# Filling of a photodiode with an exponential antiblooming barrier

## 1. The well and its rate equation

A pinned photodiode is modelled here as a single potential well that stores $n$ electrons and is emptied by a reset at $t=0$. Light supplies electrons at the generation rate $F$. An antiblooming barrier separates the well from a drain, and electrons that cross the barrier are removed. The charge $n\ge 0$ is treated as a continuous, deterministic variable, and all rates are counted in electrons per unit time.

Let $q$ be the elementary charge, $k_B$ the Boltzmann constant and $T$ a constant temperature. Three premises fix the overflow rate $R$.

1. Storing $n$ electrons raises their quasi-Fermi level by $q^2n/C$, where the capacitance $C$ is constant.
2. The barrier height $E_b$, measured from that level, starts at $E_{b0}$ and falls by a constant fraction $\kappa$ of this rise, with $0<\kappa\le1$.
3. Overflow is thermally activated and follows the present barrier height without delay: $R=\nu\exp(-E_b/k_BT)$, with a constant prefactor $\nu$.

> **Predict.** The barrier falls linearly with the stored charge. How does the overflow depend on $n$, and how many electrons multiply it by $e$?

Inserting $E_b=E_{b0}-\kappa q^2n/C$ into the third premise gives

$$R(n)=F_0\,e^{n/n_t},\qquad F_0=\nu e^{-E_{b0}/k_BT},\qquad n_t=\frac{Ck_BT}{\kappa q^2}. \tag{1}$$

Each additional $n_t$ electrons lower the barrier by $k_BT$ and multiply the overflow by $e$. With no other gain or loss, conservation of charge reads

$$\frac{dn}{dt}=F-F_0\,e^{n/n_t},\qquad n(0)=0. \tag{2}$$

Unless a time dependence is written, $F$ is constant. We take $F>F_0$, so that the empty well begins to fill, and abbreviate

$$\varepsilon=\frac{F_0}{F},\qquad \tau=\frac{n_t}{F},\qquad 0<\varepsilon<1.$$

The time $\tau$ is the time the light needs to supply $n_t$ electrons.

> **Predict.** Without solving (2), find the charge at which filling would stop. Does it grow in proportion to the light?

The right side of (2) vanishes when overflow equals generation, which happens at

$$n_\infty=n_t\ln\frac{F}{F_0}=-n_t\ln\varepsilon. \tag{3}$$

This stationary charge grows with the logarithm of $F$. Each of the next two sections starts from (2) and finds how the well approaches it, without using the other's result.

## 2. First route: add up the time spent on each electron

### Step 1: make charge the independent variable

For $0\le n<n_\infty$ the right side of (2) is positive. On this interval $n(t)$ increases strictly and therefore has an inverse $t(n)$, the time at which the well holds the charge $n$.

> **Predict.** How long does the well take to go from a charge $m$ to $m+dm$? Is that longer or shorter than $dm/F$?

The time is the increment divided by the net rate, $dm/(F-F_0e^{m/n_t})$. It is longer than $dm/F$, because part of the supply leaves over the barrier. Adding the increments from the empty state gives

$$t(n)=\frac1F\int_0^n\frac{dm}{1-\varepsilon e^{m/n_t}}. \tag{4}$$

### Step 2: separate the filling time from the delay

Write $w=\varepsilon e^{m/n_t}$ for the fraction of the supply that overflows at the charge $m$. It lies between $\varepsilon$ and 1 throughout the integral.

> **Predict.** Split $1/(1-w)$ into two terms, one of which gives the filling time of a well that loses nothing. Which substitution integrates the other?

The split is

$$\frac1{1-w}=1+\frac{w}{1-w}.$$

The first term contributes $n/F$ to (4). In the second we use $w$ itself as the variable. Since $dw=w\,dm/n_t$, we have $w\,dm=n_t\,dw$, and the contribution is

$$\frac{n_t}{F}\int_{\varepsilon}^{\varepsilon e^{n/n_t}}\frac{dw}{1-w}=\tau\ln\frac{1-\varepsilon}{1-\varepsilon e^{n/n_t}}.$$

The time needed to reach the charge $n$ is therefore

$$t(n)=\frac nF+\tau\ln\frac{1-\varepsilon}{1-\varepsilon e^{n/n_t}}. \tag{5}$$

The second term is the delay caused by overflow: the time the light spends replacing electrons that have gone to the drain.

### Step 3: check that all times are covered

> **Predict.** Does the well reach $n_\infty$ after a finite time?

As $n$ rises to $n_\infty$, the product $\varepsilon e^{n/n_t}$ rises to 1, and the delay in (5) diverges. The function $t(n)$ is continuous and strictly increasing, starts at zero and has no upper bound. It thus maps $0\le n<n_\infty$ one to one onto $0\le t<\infty$. The well stays below $n_\infty$ at every finite time, so the division by the net rate in Step 1 is allowed along the whole transient.

### Step 4: invert

> **Predict.** In (5) the charge stands both outside and inside a logarithm. Can the equation still be solved for $n$?

It can, because $n/F=\tau\ln y$ with $y=e^{n/n_t}$, which lets the two terms merge into one logarithm. Dividing (5) by $\tau$ and exponentiating gives

$$e^{t/\tau}=\frac{(1-\varepsilon)\,y}{1-\varepsilon y}.$$

Clearing the denominator leaves an equation linear in $y$:

$$e^{t/\tau}=y\left(1-\varepsilon+\varepsilon e^{t/\tau}\right),\qquad y=\frac{1}{\varepsilon+(1-\varepsilon)e^{-t/\tau}}.$$

With $n=n_t\ln y$ and the abbreviations written out, the transient is

$$\boxed{\,n(t)=-n_t\ln\left[\frac{F_0}{F}+\left(1-\frac{F_0}{F}\right)e^{-Ft/n_t}\right]} \tag{6}$$

## 3. Second route: find a variable that evolves linearly

### Step 1: choose the variable

Return to (2) and keep time as the independent variable. In this route the generation rate may be any continuous function $F(t)>F_0$. The inequality makes $dn/dt$ positive at $n=0$, so the charge cannot become negative.

For a differentiable function $u(n)$, the chain rule gives

$$\frac{du}{dt}=F(t)\,u'(n)-F_0\,u'(n)\,e^{n/n_t}.$$

> **Predict.** Which $u(n)$ turns the last term into a constant? What does the same choice do to the first term?

The last term is constant if $u'(n)$ is proportional to $e^{-n/n_t}$. We therefore choose

$$u=e^{-n/n_t},\qquad u'(n)=-\frac{u}{n_t}.$$

By (1), $u=F_0/R$ is the mean interval between overflowing electrons in units of its value for the empty well. Because the derivative of an exponential is proportional to the exponential itself, the first term becomes linear in $u$:

$$\frac{du}{dt}+\frac{F(t)}{n_t}\,u=\frac{F_0}{n_t},\qquad u(0)=1. \tag{7}$$

No term has been dropped. The map from $n$ to $u$ is one to one, so (7) and (2) are equivalent as long as $u$ is positive.

### Step 2: integrate the linear equation

Define the number of electrons generated since the reset,

$$G(t)=\int_0^tF(s)\,ds.$$

> **Predict.** Which factor turns the left side of (7) into the derivative of a product?

The factor is $e^{G/n_t}$, whose logarithmic derivative is $F(t)/n_t$. Multiplying (7) by it gives

$$\frac{d}{dt}\left(u\,e^{G/n_t}\right)=\frac{F_0}{n_t}\,e^{G/n_t}.$$

We integrate from 0 to $t$, using $u(0)=1$ and $G(0)=0$, and divide by the factor again:

$$u(t)=e^{-G(t)/n_t}\left[1+\frac{F_0}{n_t}\int_0^te^{G(s)/n_t}\,ds\right]. \tag{8}$$

Both factors are positive, so $n=-n_t\ln u$ exists at every finite time. Every solution of (2) leads to (7) and hence to (8), which also proves that the solution is unique.

### Step 3: read off the charge balance

> **Predict.** The logarithm of (8) is a sum of two terms. What does each of them count?

Taking the logarithm and multiplying by $-n_t$ gives

$$n(t)=G(t)-Q(t),\qquad Q(t)=n_t\ln\left[1+\frac{F_0}{n_t}\int_0^te^{G(s)/n_t}\,ds\right]. \tag{9}$$

The first term counts the electrons generated. By conservation of charge, $Q$ counts the electrons that have gone to the drain.

### Step 4: hold the light constant

> **Predict.** For constant $F$, equation (7) describes relaxation at a fixed rate. Toward which value does $u$ relax, and with which time constant?

Now $G/n_t=t/\tau$, and the integral in (8) equals $\tau(e^{t/\tau}-1)$. Since $F_0\tau/n_t=\varepsilon$,

$$u(t)=e^{-t/\tau}\left[1+\varepsilon\left(e^{t/\tau}-1\right)\right]=\varepsilon+(1-\varepsilon)e^{-t/\tau}. \tag{10}$$

The variable $u$ relaxes from 1 to $\varepsilon$ with the single time constant $\tau$. Converting back to charge,

$$n(t)=-n_t\ln\left[\frac{F_0}{F}+\left(1-\frac{F_0}{F}\right)e^{-Ft/n_t}\right],$$

which is (6), obtained without inverting a function $t(n)$.

## 4. From the ramp to the plateau

A well without overflow would follow the ramp $n=Ft$. This ramp meets the level $n_\infty$ at the knee time

$$t_k=\frac{n_\infty}{F}=\tau\ln\frac{F}{F_0},\qquad\text{so that}\qquad \varepsilon=e^{-t_k/\tau}. \tag{11}$$

> **Predict.** At the knee, how far does the stored charge lie below the corner formed by ramp and plateau? Can a brighter lamp make this gap arbitrarily large?

Factor $e^{-t/\tau}$ out of the bracket in (6) to compare the charge with the ramp. Factor $\varepsilon$ out instead to compare it with the plateau. With (11), the two forms are

$$n=Ft-n_t\ln\left[1-\varepsilon+e^{(t-t_k)/\tau}\right], \tag{12}$$

$$n=n_\infty-n_t\ln\left[1+(1-\varepsilon)\,e^{-(t-t_k)/\tau}\right]. \tag{13}$$

Both hold for all $t\ge0$. The logarithm in (12) starts at zero and increases with time, while the one in (13) decreases toward zero. The gap between $n$ and the broken line $\min(Ft,n_\infty)$ is therefore largest at the knee, where

$$n_\infty-n(t_k)=n_t\ln(2-\varepsilon)<n_t\ln2. \tag{14}$$

The bound $n_t\ln2$ does not depend on the brightness. To bound the gap at other times, use (12) before the knee and (13) after it, replace $1-\varepsilon$ by the larger value 1, and apply $\ln(1+x)\le x$:

$$0\le\min(Ft,n_\infty)-n(t)\le n_t\,e^{-|t-t_k|/\tau}. \tag{15}$$

Several $\tau$ before the knee the charge thus follows the linear ramp to within a small fraction of $n_t$. Several $\tau$ after it the charge lies equally close to the plateau $n_t\ln(F/F_0)$. The time before the knee spans $t_k/\tau=\ln(F/F_0)$ time constants, so a ramp that is long compared with the bend requires $\ln(F/F_0)\gg1$.

> **Predict.** What fraction of the generated electrons is overflowing at the knee?

The overflowing fraction is $f=R/F=\varepsilon e^{n/n_t}$. Inserting (13) gives

$$f(t)=\frac{1}{1+(1-\varepsilon)\,e^{-(t-t_k)/\tau}}. \tag{16}$$

It rises from $\varepsilon$ at the reset toward 1, and at the knee it equals $1/(2-\varepsilon)$, which tends to one half for small $\varepsilon$. The slope of the transient is $dn/dt=F(1-f)$, so it falls from $F-F_0$ toward zero.

## 5. A pixel under a lamp highlight

Take a pinned photodiode with $n_t$ = 200 electrons at $T$ = 300 K. By (1), each stored electron lowers the barrier by $k_BT/n_t$ = 0.129 meV. Assume an empty-well overflow rate $F_0$ of 10⁻⁶ electrons per second, and assume that the image of a lamp generates 10⁷ electrons per second in this pixel. Both rates are model parameters, and the numbers below belong to this model.

> **Predict.** The ratio $F/F_0$ is 1.0 × 10¹³. Estimate the plateau, and decide whether the bend takes up a large or a small part of the filling time.

The logarithm of the ratio is 29.9, so the plateau lies at 5986.7 electrons. The time constant is $\tau$ = 0.0200 ms and the knee comes at $t_k$ = 0.599 ms, so one time constant is a small part of the filling time. At the knee the charge lies 138.6 electrons below the plateau. Equations (6) and (16) give the course of the bend:

| Instant | $t$ (ms) | Ramp $Ft$ | Stored $n$ | Overflowing fraction $f$ |
|---|---|---|---|---|
| $t_k-4\tau$ | 0.519 | 5186.7 | 5183.1 | 0.018 |
| $t_k-2\tau$ | 0.559 | 5586.7 | 5561.3 | 0.119 |
| $t_k$ | 0.599 | 5986.7 | 5848.1 | 0.500 |
| $t_k+2\tau$ | 0.639 | 6386.7 | 5961.3 | 0.881 |
| $t_k+4\tau$ | 0.679 | 6786.7 | 5983.1 | 0.982 |

Setting $n=n_\infty-1$ in (5) shows that the well comes within one electron of the plateau at 0.705 ms. If the exposure lasts 10 ms, then 94.0 percent of the generated electrons have gone to the drain by its end.

> **Predict.** Keep this exposure time and raise the generation rate in steps of a factor of ten. How does the final charge change at each step?

On the ramp it is multiplied by ten. On the plateau, by (3), it gains the fixed amount $n_t\ln10$, which is 460.5 electrons. Equation (6) covers both regimes:

| $F$ (electrons per second) | Generated in the exposure | Stored at its end |
|---|---|---|
| 1.0 × 10⁴ | 100 | 100.0 |
| 1.0 × 10⁵ | 1000 | 1000.0 |
| 1.0 × 10⁶ | 1.0 × 10⁴ | 5526.2 |
| 1.0 × 10⁷ | 1.0 × 10⁵ | 5986.7 |
| 1.0 × 10⁸ | 1.0 × 10⁶ | 6447.2 |

The first two rows lie on the ramp and the last three on the plateau. The model pixel responds linearly to dim light and logarithmically to the highlight.

A short bend joins ramp and plateau in each of the plotted transients, which follow (6) with $n_t$ = 200 electrons and $F_0$ = 10⁻⁶ electrons per second for the highlight rate $F$ = 10⁷ electrons per second, for half that rate and for ten times that rate. Ten times the light makes the ramp ten times as steep but raises the plateau by only 460.5 electrons. At the highlight rate the charge departs visibly from the broken line $\min(Ft,n_\infty)$ only near the knee $t_k$, where it lies 138.6 electrons below the corner.

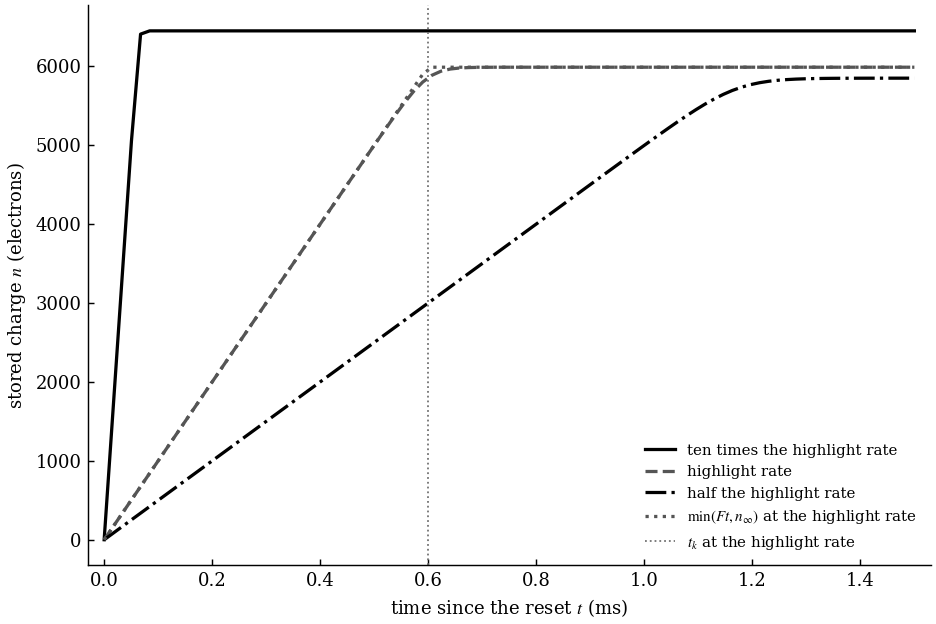

## 6. What each route assumes

Both routes rest on (2). They share the premises of one well with a continuous, deterministic charge, a generation rate independent of that charge, a single loss path that responds without delay, and constant $C$, $\kappa$, $\nu$, $E_{b0}$ and $T$. Equation (6) further requires an empty well at $t=0$ and a constant $F>F_0$. The routes differ in where they use the constancy of the light and the exponential form of the overflow.

> **Predict.** Change the overflow law while keeping the light constant. Then restore the law and let the light vary. Which method carries over in each case?

### The first route needs a net rate fixed by the charge

Separating the variables requires that the net rate contain no explicit time dependence, and inverting $n(t)$ requires that it keep one sign. The exponential form entered when the integral was evaluated and inverted. For any continuous law $R(n)$, the same reasoning gives

$$t(n)=\int_0^n\frac{dm}{F-R(m)}$$

over the interval on which $R<F$. For example, a model law $R=bn^2$ with constant $b>0$ gives $t=\operatorname{artanh}(n\sqrt{b/F})/\sqrt{Fb}$, and hence $n=\sqrt{F/b}\,\tanh(\sqrt{Fb}\,t)$. If $F$ varies continuously with time, however, the integrand contains the unknown $t(m)$, and (4) is no longer an explicit integral.

### The substitution $u=e^{-n/n_t}$ needs an exponential law, up to an added constant

For a general overflow law, the variable $u=e^{-n/n_t}$ obeys

$$\frac{du}{dt}=-\frac{F}{n_t}\,u+\frac{uR}{n_t}.$$

For this equation to be linear in $u$, its last term must be linear as well: $uR=A+Bu$ with constants $A$ and $B$, that is, $R=Ae^{n/n_t}+B$. The constant $B$ can be absorbed into the generation rate. In particular, the law $R=F_0(e^{n/n_t}-1)$, which vanishes for an empty well, gives (6) with $F$ replaced by $F+F_0$ and the plateau $n_t\ln(1+F/F_0)$.

Constancy of the light was not used before Step 4, so (8) and (9) also hold for a changing lamp. Let the lamp fade as $F(t)=F_1/z$, with $z=1+t/t_1$ and constants $F_1$ and $t_1$, and put $p=F_1t_1/n_t$. Then $G=F_1t_1\ln z$ and $e^{G/n_t}=z^p$. While $F(t)>F_0$, equation (9) gives

$$n(t)=n_t\,p\ln z-n_t\ln\left[1+\frac{F_0t_1}{n_t}\,\frac{z^{p+1}-1}{p+1}\right]. \tag{17}$$

> **Predict.** A fading lamp and a steady lamp generate the same number of electrons during one exposure. Which leaves more charge in the well?

The fading lamp delivers its electrons earlier, so its $G(s)$ is the larger one at every instant inside the exposure. By (9) its loss $Q$ is larger, and the steady lamp leaves more charge. For the model pixel, let $F_1$ be the highlight rate of Section 5 and assume $t_1$ = 1 ms. In 10 ms the fading lamp generates 2.40 × 10⁴ electrons and leaves 5511.1 of them in the well, by (17). The steady lamp that generates the same number leaves 5701.1, by (6).

The first route thus extends to other overflow laws under constant light, and the second to varying light under the exponential law. The closed transient (6) is the case in which both sets of premises hold.